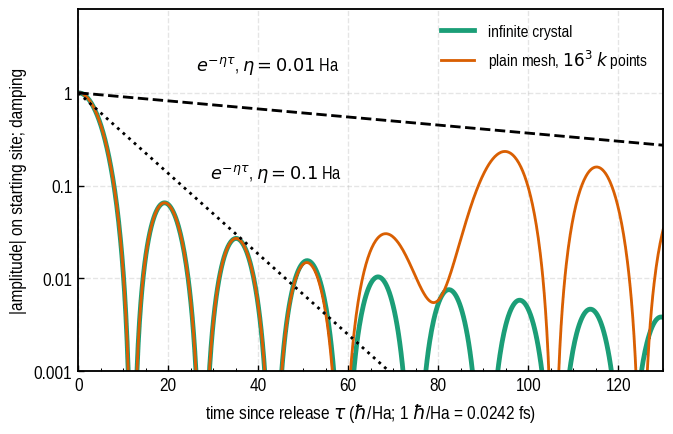

**Task.** An electron is released on one site of a model simple cubic crystal with one orbital per site and nearest-neighbour hopping $t=0.1$ Ha. Its amplitude to be back on that site after time $\tau$, multiplied by $e^{-\eta\tau}$ and Fourier transformed, gives the density of states with broadening $\eta$. You can afford a plain sum over $16^3$ $k$ points. Choose the smallest $\eta$, in steps of 0.01 Ha, that keeps false returns below 0.001 after damping, with at least a factor of 2 in reserve.

**Follow the electron.** At first it spreads outwards, and the orange curve lies on the teal one: the mesh has not yet made itself felt. But 16 $k$ points per direction describe a crystal closed into a ring of 16 sites along each axis. The fastest waves cover $2t=0.2$ sites per unit of time along an axis, so a lap takes

$$\frac{16}{0.2}=80\ \hbar/\text{Ha}.$$

Look on either side of that time. A weak forerunner has already lifted the orange curve off the teal one, and the main crest follows at $\tau\approx95$. In the infinite crystal, the electron makes no such comeback.

**Set the damping.** Read the height $h$ of that tallest orange crest. The limiting case is $h\,e^{-95\eta}=0.001$, so

$$\eta_{\min}=\frac{\ln(h/0.001)}{95}.$$

Your reading should give about 0.057 Ha. The logarithm is forgiving: a 10% error in $h$ shifts the result by only 0.001 Ha.

Now compare the available steps. The reserve at the crest is $e^{95(\eta-\eta_{\min})}$:

- $\eta=0.06$ Ha: about 1.3, too little.
- $\eta=0.07$ Ha: about 3, enough.

**Check the other returns.** The forerunner near $\tau=68$ arrives earlier and is damped less, but its crest is only about 0.03 high. With $\eta=0.07$ Ha it shrinks to $0.03\,e^{-4.76}\approx0.0003$. Beyond the right edge of the plot no reading is needed: an amplitude can never exceed 1, and the damping there is already below $e^{-9.1}\approx0.0001$.

**Choice: $\eta=0.07$ Ha, with a reserve of about 3.** On the figure, its damping line would be straight, starting at 1 and reaching 0.001 near $\tau=99$, between the dashed and dotted lines.

**The price.** Each level becomes a Lorentzian with a half-width of 0.07 Ha, or 1.9 eV, in a band 1.2 Ha wide. To halve that blur, let the electron travel further before it comes home: 32 points per direction double the lap time, so $\eta=0.035$ Ha gives the same damping over one lap. The bill is eight times as many $k$ points.